Dear colleague,

The first calculation in this letter is **wrong**. It takes the D'yakonov–Perel' spin lifetimes of a two-dimensional electron gas from the scattering time contained in the mobility, and it overestimates every nonzero relaxation rate once the electrons collide with one another. I shall use it to locate the faulty line, then mend the derivation and give you the size of the error for a model of the LaAlO₃/SrTiO₃ interface gas.

## The model and its conventions

Electrons of charge $-e$ and mass $m$ occupy one isotropic parabolic band in the $xy$ plane, with $x$, $y$, $z$ along $[100]$, $[010]$, $[001]$. At sheet density $n$ the Fermi wave number is $k_F=\sqrt{2\pi n}$ and the Fermi energy is $E_F=\hbar^2k_F^2/2m$. I take $k_BT$, the spin splitting and $\hbar$ times each collision rate to be small compared with $E_F$, and I evaluate the spin precession on the Fermi circle. The spin polarisation is weak and uniform in space, there is no magnetic field, and mean-field exchange terms are left out.

The electrons scatter from static disorder and from each other. Both interactions are isotropic and independent of spin, and the spin–orbit energy is left out of the energy balance of a collision.

With Pauli matrices $\sigma_i$, the Rashba and Dresselhaus terms are

$$H=\alpha(\sigma_xk_y-\sigma_yk_x)+\beta(\sigma_xk_x-\sigma_yk_y)=\frac{\hbar}{2}\,\boldsymbol\sigma\cdot\boldsymbol\Omega(\mathbf k). \tag{1}$$

A spin $\mathbf s$ precesses according to $\dot{\mathbf s}=\boldsymbol\Omega\times\mathbf s$, where $\Omega_x=2(\alpha k_y+\beta k_x)/\hbar$, $\Omega_y=-2(\alpha k_x+\beta k_y)/\hbar$ and $\Omega_z=0$.

I use the right-handed axes $\mathbf e_1=(\hat{\mathbf x}+\hat{\mathbf y})/\sqrt2$, $\mathbf e_2=(\hat{\mathbf y}-\hat{\mathbf x})/\sqrt2$ and $\hat{\mathbf z}$. Axis 1 is $[110]$, and axis 2 is the line of $[1\bar10]$. With $\theta$ the angle from $\mathbf e_1$ to $\mathbf k$,

$$\Omega_1=\frac{2(\alpha-\beta)k_F}{\hbar}\sin\theta,\qquad \Omega_2=-\frac{2(\alpha+\beta)k_F}{\hbar}\cos\theta. \tag{2}$$

The largest precession frequency is $\Omega_{\max}=2(|\alpha|+|\beta|)k_F/\hbar$. Averages over $\theta$, written with angle brackets, are

$$\langle\Omega_1^2\rangle=\frac{2(\alpha-\beta)^2k_F^2}{\hbar^2},\qquad \langle\Omega_2^2\rangle=\frac{2(\alpha+\beta)^2k_F^2}{\hbar^2},\qquad \langle\Omega_1\Omega_2\rangle=0. \tag{3}$$

For the interface gas I assume $n=$ 2 × 10¹³ cm⁻², $m/m_e=$ 1, a temperature-independent mobility $\mu=$ 1000 cm²/(V s), $\alpha=$ 1 meV Å and $\beta=$ 0.5 meV Å. Every lifetime below therefore belongs to this model and is no property of your sample. A quarter turn about $z$, applied to spin and wave vector together, preserves the $\alpha$ term and reverses the $\beta$ term. A nonzero $\beta$ thus amounts to assuming that the model interface has no fourfold rotation axis.

These parameters give $k_F=$ 1.12 nm⁻¹ and $E_F=$ 47.9 meV. For the lattice I take a square net with the SrTiO₃ lattice constant $a=$ 3.905 Å (compiled room-temperature value, Zhang 2017). Four wave vectors on the Fermi circle add up to at most $4k_F=$ 4.48 nm⁻¹, which is less than the shortest reciprocal lattice vector, $2\pi/a=$ 16.1 nm⁻¹. Collisions among these states cannot be umklapp processes, and I take all electron–electron collisions to conserve the total wave vector.

## The wrong attempt

**Step 1.** Follow one spin while collisions change its wave vector. Treat $\boldsymbol\Omega(t)$ as a stationary random vector with zero mean and correlation time $\tau_c$:

$$\langle\Omega_i(t)\Omega_j(0)\rangle=\langle\Omega_i\Omega_j\rangle\,e^{-|t|/\tau_c}.$$

Integrate the precession equation once, insert the result into its right-hand side, and average. In the motional-narrowing regime, $\Omega_{\max}\tau_c\ll1$, the mean spin $\mathbf S$ changes little during $\tau_c$ and can be taken at the current time. To second order in $\boldsymbol\Omega$,

$$\dot{\mathbf S}=\int_0^\infty\big\langle\boldsymbol\Omega(t)\times[\boldsymbol\Omega(t-t')\times\mathbf S]\big\rangle\,dt'=-\tau_c\big[\langle\Omega^2\rangle\mathbf S-\langle\boldsymbol\Omega\,(\boldsymbol\Omega\cdot\mathbf S)\rangle\big].$$

By (3) this relation is diagonal in the axes $1,2,z$, and the component $S_i$ decays at the rate

$$\frac1{\tau_i}=\big(\langle\Omega^2\rangle-\langle\Omega_i^2\rangle\big)\,\tau_c. \tag{4}$$

**Step 2 (wrong).** The precession vector is linear in $\mathbf k$, and so is the electric current. The current decays with the time $\tau_p$ of the Drude mobility $\mu=e\tau_p/m$. The attempt concludes that $\boldsymbol\Omega$ loses its memory in the same time:

$$\tau_c=\tau_p=\frac{m\mu}{e}.\qquad\textbf{(wrong)} \tag{5}$$

**Step 3.** Inserting (3) and (5) into (4) gives, with the upper sign for axis 1,

$$\frac1{\tau_{1,2}}=\frac{2(\alpha\pm\beta)^2k_F^2}{\hbar^2}\,\frac{m\mu}{e},\qquad \frac1{\tau_z}=\frac{4(\alpha^2+\beta^2)k_F^2}{\hbar^2}\,\frac{m\mu}{e}.\qquad\textbf{(wrong)} \tag{6}$$

The model has $\tau_p=$ 0.569 ps and $\Omega_{\max}\tau_p=$ 0.290. The **wrong answer** is then $\tau_1=$ 13.5 ps, $\tau_2=$ 121 ps and $\tau_z=$ 12.1 ps, the same at every temperature.

## The symptom

Equation (6) is blind to collisions between electrons. These conserve the total wave vector, so they leave the current of a parabolic band unchanged. Remove the disorder and the mobility becomes infinite, however often the electrons collide. Equation (5) then claims that each spin precesses about a fixed axis for ever, although its electron keeps changing direction.

A single collision shows the contradiction. Give each electron a label $\eta=+1$ or $-1$ for spin up or down along $z$, and form two sums over the electrons:

$$\mathbf K=\sum\mathbf k,\qquad \mathbf J=\sum\eta\,\mathbf k.$$

The electric current is proportional to $\mathbf K$, while $\mathbf J$ measures the flow of up spins against down spins. Since $\boldsymbol\Omega$ is linear in $\mathbf k$, the rate of change of the total spin, counted in units of $\hbar/2$, is

$$\mathbf N=\sum\boldsymbol\Omega(\mathbf k)\times\eta\,\hat{\mathbf z}=\boldsymbol\Omega(\mathbf J)\times\hat{\mathbf z}. \tag{7}$$

Now let an up electron at $k_F\mathbf e_1$ meet a down electron at $-k_F\mathbf e_1$, and let them leave with $k_F\mathbf e_2$ and $-k_F\mathbf e_2$ respectively. Energy, wave vector and spin are conserved. The pair has $\mathbf K=0$ before and after, so the event makes no contribution to the resistance. Its $\mathbf J$, however, goes from $2k_F\mathbf e_1$ to $2k_F\mathbf e_2$, and (2) and (7) give

$$\mathbf N_{\rm before}=-\frac{4(\alpha+\beta)k_F}{\hbar}\,\mathbf e_1,\qquad \mathbf N_{\rm after}=-\frac{4(\alpha-\beta)k_F}{\hbar}\,\mathbf e_2 .$$

For the model's couplings both vectors are nonzero, and they are perpendicular. The collision has interrupted the precession and has left the current untouched, so the decay time of the current cannot in general be the memory time of the precession.

Three other checks would let the error through. For any value of $\tau_c$, equations (3) and (4) give the sum rule $1/\tau_z=1/\tau_1+1/\tau_2$, the ratio $\tau_2/\tau_1=(\alpha+\beta)^2/(\alpha-\beta)^2$, and one vanishing rate at $|\alpha|=|\beta|$. If your data satisfied all three, you would still have no test of (5).

## The faulty line

The fault is in (5). Both $\mathbf K$ and $\mathbf J$ are linear in the wave vectors, but they weight the electrons differently. A collision that gives the wave vector $\mathbf q$ to an up electron takes it from its partner. If that partner has spin down, the changes are

$$\Delta\mathbf K=\mathbf q-\mathbf q=0,\qquad \Delta\mathbf J=\mathbf q-(-\mathbf q)=2\mathbf q. \tag{8}$$

If the two spins are equal, both sums are unchanged. The mobility gives the decay time of $\mathbf K$. By (7), spin relaxation requires the decay time of $\mathbf J$.

## The mended derivation

**The decay of the counterflow.** Write the occupation of a state as $f=f_0+f_0(1-f_0)\phi$, with $f_0$ the Fermi function and $\phi$ a small function of the state. In the Boltzmann equation, the net frequency of a collision $AB\to CD$ and its reverse is proportional to

$$f_Af_B(1-f_C)(1-f_D)-f_Cf_D(1-f_A)(1-f_B).$$

In equilibrium, energy conservation makes the two terms equal; let $W$ be the equilibrium frequency of either process. To first order in $\phi$ the net frequency is $-W\Delta\phi$, where $\Delta\phi=\phi_C+\phi_D-\phi_A-\phi_B$.

Each forward event changes the moment $\Phi=\sum\phi\,(f-f_0)$ by $\Delta\phi$, the weight $\phi$ being held at its initial form. The initial decay rate of this moment is therefore

$$-\frac{\dot\Phi}{\Phi}=\frac{\sum_{\rm coll}W(\Delta\phi)^2}{\sum_{\rm states}f_0(1-f_0)\phi^2}, \tag{9}$$

where a collision and its reverse count as one term.

For a common drift along $\mathbf e_1$, $\phi$ is proportional to $k_1$ and $\Phi$ to $K_1$. Then $\Delta\phi=0$ in each collision, and (9) vanishes. For a counterflow, $\phi$ is proportional to $\eta k_1$ and $\Phi$ to $J_1$. By (8) the pairs of opposite spin now contribute, and the rate is

$$\frac1{\tau_{ee}}\equiv\frac{\sum_{\uparrow\downarrow}W\,(2q_1)^2}{\sum_{\rm states}f_0(1-f_0)k_1^2}. \tag{10}$$

No term is negative, so the rate is positive as soon as opposite spins exchange momentum. Equation (10) defines the time $\tau_{ee}$ that I use below: it weights each collision of opposite spins by its squared momentum transfer.

I now adopt the relaxation-time premise that a drift or a counterflow keeps its shape while it decays, so that the initial rates hold at later times. The disorder is independent of spin and relaxes the wave-vector sum of each spin population at the rate $1/\tau_p$. The two sums obey

$$\dot{\mathbf K}_\uparrow=-\frac{\mathbf K_\uparrow}{\tau_p}-\frac{\mathbf K_\uparrow-\mathbf K_\downarrow}{2\tau_{ee}},\qquad \dot{\mathbf K}_\downarrow=-\frac{\mathbf K_\downarrow}{\tau_p}+\frac{\mathbf K_\uparrow-\mathbf K_\downarrow}{2\tau_{ee}}.$$

Adding them shows that $\mathbf K=\mathbf K_\uparrow+\mathbf K_\downarrow$ decays at $1/\tau_p$, so $\mu=e\tau_p/m$ stands. Subtracting them shows that $\mathbf J=\mathbf K_\uparrow-\mathbf K_\downarrow$ decays at

$$\frac1{\tau^*}=\frac1{\tau_p}+\frac1{\tau_{ee}}. \tag{11}$$

**The spin kinetics.** Let $\mathbf s(\theta,t)$ be the spin density of the electrons moving in direction $\theta$, and let $\mathbf S=\langle\mathbf s\rangle$. Collisions conserve $\mathbf S$. The first angular harmonic of $s_z$ is proportional to $\mathbf J$ and relaxes at $1/\tau^*$. The collisions are invariant under spin rotations, so the first harmonics of the other two components relax at the same rate. As a further premise I give the higher harmonics this rate too. The kinetic equation is then

$$\frac{\partial\mathbf s}{\partial t}=\boldsymbol\Omega\times\mathbf s-\frac{\mathbf s-\mathbf S}{\tau^*}. \tag{12}$$

Put $\mathbf s=\mathbf S+\delta\mathbf s$. Because $\langle\boldsymbol\Omega\rangle=0$, the angular average of (12) is $\dot{\mathbf S}=\langle\boldsymbol\Omega\times\delta\mathbf s\rangle$. For $t\gg\tau^*$, and to first order in $\Omega_{\max}\tau^*$, the anisotropic part gives

$$\delta\mathbf s=\tau^*\,\boldsymbol\Omega\times\mathbf S .$$

This is a pure first harmonic, so the rate assigned to the higher harmonics does not enter at this order. Substitution gives $\dot{\mathbf S}=\tau^*\langle\boldsymbol\Omega\times(\boldsymbol\Omega\times\mathbf S)\rangle$, which is (4) with $\tau_c=\tau^*$. The **mended result**, under the premises above and for $\Omega_{\max}\tau^*\ll1$, is

$$\frac1{\tau_1}=\frac{2(\alpha+\beta)^2k_F^2\,\tau^*}{\hbar^2},\qquad \frac1{\tau_2}=\frac{2(\alpha-\beta)^2k_F^2\,\tau^*}{\hbar^2},\qquad \frac1{\tau_z}=\frac{4(\alpha^2+\beta^2)k_F^2\,\tau^*}{\hbar^2}. \tag{13}$$

The symptom is gone. When the disorder is removed, $\tau^*$ tends to $\tau_{ee}$, and motional narrowing persists provided that $\Omega_{\max}\tau_{ee}\ll1$. The wrong formula (6) is recovered in the opposite limit, $\tau_{ee}\gg\tau_p$.

The vanishing rate follows from a conservation law. At $\alpha=\beta$, equation (1) becomes $H=\alpha(k_x+k_y)(\sigma_x-\sigma_y)$. The total spin along $[1\bar10]$ commutes with this term and with both spin-independent interactions, so it is conserved whatever the collision times are. At $\alpha=-\beta$ the same holds for the spin along $[110]$.

## The size of the error

Dividing (6) by (13) cancels the spin–orbit couplings. For each nonzero rate,

$$\frac{\text{wrong rate}}{\text{mended rate}}=\frac{\tau_p}{\tau^*}=1+\frac{\tau_p}{\tau_{ee}}. \tag{14}$$

The factor is the same for the three spin directions, and it also applies to an interface with $\beta=0$. At fixed $\tau_{ee}$ it increases with the mobility.

To evaluate it I assume the following law for the rate defined in (10):

$$\frac1{\tau_{ee}}=c_{ee}\,\frac{(k_BT)^2}{\hbar E_F}, \tag{15}$$

with the assumed coefficient $c_{ee}=$ 3. At the highest temperature that I use, 60 K, the small parameters of the model are $k_BT/E_F=$ 0.108, $\hbar/(\tau^*E_F)=$ 0.059 and $\hbar\Omega_{\max}/E_F=$ 0.0070. The model gives:

| $T$ (K) | $\tau_{ee}$ (ps) | $\tau^*$ (ps) | wrong $\tau_z$ (ps) | mended $\tau_z$ (ps) | factor (14) |
|---|---|---|---|---|---|
| 5 | 56.6 | 0.563 | 12.1 | 12.2 | 1.01 |
| 20 | 3.54 | 0.490 | 12.1 | 14.1 | 1.16 |
| 40 | 0.884 | 0.346 | 12.1 | 19.9 | 1.64 |
| 60 | 0.393 | 0.232 | 12.1 | 29.7 | 2.45 |

The mended lifetime more than doubles over this range while the mobility stays constant. At 60 K the in-plane lifetimes are $\tau_1=$ 33.0 ps and $\tau_2=$ 297 ps, against the wrong values of 13.5 ps and 121 ps. The error reaches a factor of two when $\tau_{ee}=\tau_p$, which by (15) happens at

$$T_\times=\frac1{k_B}\sqrt{\frac{\hbar E_F}{c_{ee}\tau_p}},$$

or 49.9 K in the model.

**Comparison with the narrowing approximation.** To separate this error from that of the expansion in $\Omega_{\max}\tau^*$, I solve (12) for the time-integrated spin without expanding. Start from an isotropic spin density $S_0\hat{\mathbf z}$, and define $\mathbf u(\theta)=\int_0^\infty\mathbf s\,dt$ and $\mathbf w=\tau^*\boldsymbol\Omega$. Integration of (12) over time gives

$$\mathbf u-\mathbf w\times\mathbf u=\langle\mathbf u\rangle+\tau^*S_0\hat{\mathbf z}\equiv\mathbf v .$$

For $\mathbf v$ along $z$, and hence perpendicular to $\mathbf w$, the solution is $\mathbf u=(\mathbf v+\mathbf w\times\mathbf v)/(1+w^2)$. The cross product changes sign under $\theta\to\theta+\pi$ and drops out of the average, so $\langle\mathbf u\rangle$ lies along $z$, as required. With $w_\pm=2(\alpha\pm\beta)k_F\tau^*/\hbar$, the remaining average is

$$\Big\langle\frac1{1+w_-^2\sin^2\theta+w_+^2\cos^2\theta}\Big\rangle=\frac1{\sqrt{(1+w_+^2)(1+w_-^2)}}.$$

Solving for $\langle u_z\rangle$ gives the mean lifetime

$$\bar\tau_z\equiv\frac{\langle u_z\rangle}{S_0}=\frac{\tau^*}{\sqrt{(1+w_+^2)(1+w_-^2)}-1}. \tag{16}$$

For small $w_\pm$ the denominator becomes $(w_+^2+w_-^2)/2$, and (16) reduces to the $\tau_z$ of (13). In the model, $\bar\tau_z$ exceeds $\tau_z$ by 1.4% at 5 K and by 0.25% at 60 K. Mending (5) lengthens $\tau_z$ by 1.0% and by 145% at these two temperatures. At the lowest temperature the fault in (5) is thus smaller than the correction to motional narrowing, and at the highest it is more than a hundred times as large.

Replacing $\tau_p$ by $\tau^*$ turns the constant lifetime of (6) into the rising one of (13), as the plot shows for the assumed law (15) at fixed $n$, $\alpha$, $\beta$ and $\mu=$ 1000 cm²/(V s). The mended $\tau_z$ starts close to the wrong value of 12.1 ps and reaches twice that value at $T_\times=$ 49.9 K. The unexpanded result (16) stays just above the mended curve throughout, so the narrowing approximation costs little anywhere in this range.

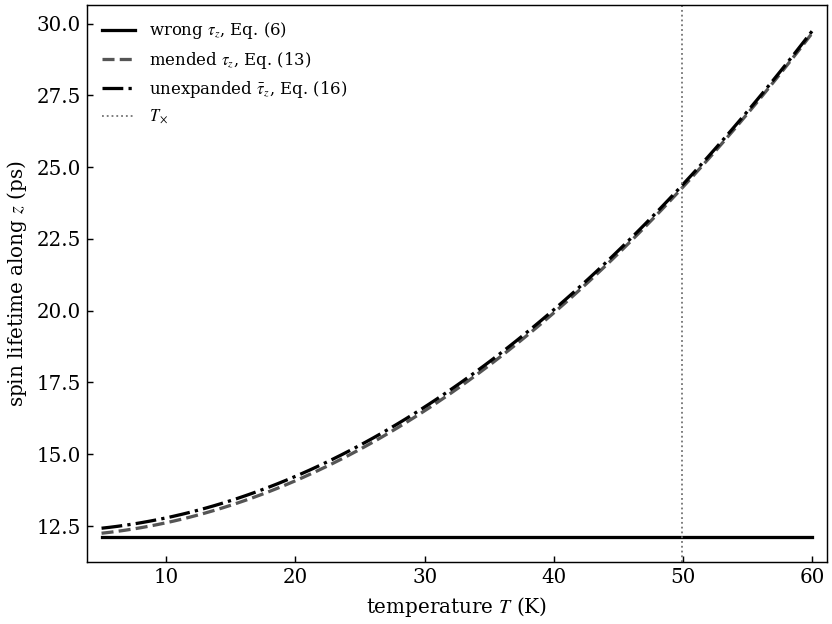

## What the error does to your analysis

Suppose that your lifetimes obey (13) and that you extract the couplings from them with (6). You would obtain the apparent strength

$$\sqrt{\alpha^2+\beta^2}\,\Big|_{\rm app}=\sqrt{\alpha^2+\beta^2}\,\sqrt{\frac{\tau^*}{\tau_p}}. \tag{17}$$

In the model this falls from 1.11 meV Å at 5 K to 0.715 meV Å at 60 K, although the strength in the Hamiltonian is 1.12 meV Å throughout. The wrong formula turns the temperature dependence of the collisions into a spurious temperature dependence of the spin–orbit coupling.

You can tell the two formulas apart by writing the last member of (13) as

$$\tau_z=\frac{\hbar^2}{4(\alpha^2+\beta^2)k_F^2}\left(\frac{e}{m\mu}+\frac1{\tau_{ee}}\right). \tag{18}$$

Vary the disorder at fixed $n$, $T$, $\alpha$, $\beta$ and $\tau_{ee}$, keeping $\Omega_{\max}\tau^*\ll1$, and plot $\tau_z$ against $1/\mu$. The wrong formula gives a straight line through the origin. Equation (18) gives a line of the same slope with a positive intercept, which is 17.5 ps for the model at 60 K. With $m$ and $n$ known, the slope gives you $\alpha^2+\beta^2$, and the ratio of intercept to slope, $m/(e\tau_{ee})$, gives you the collision time that the mobility does not contain.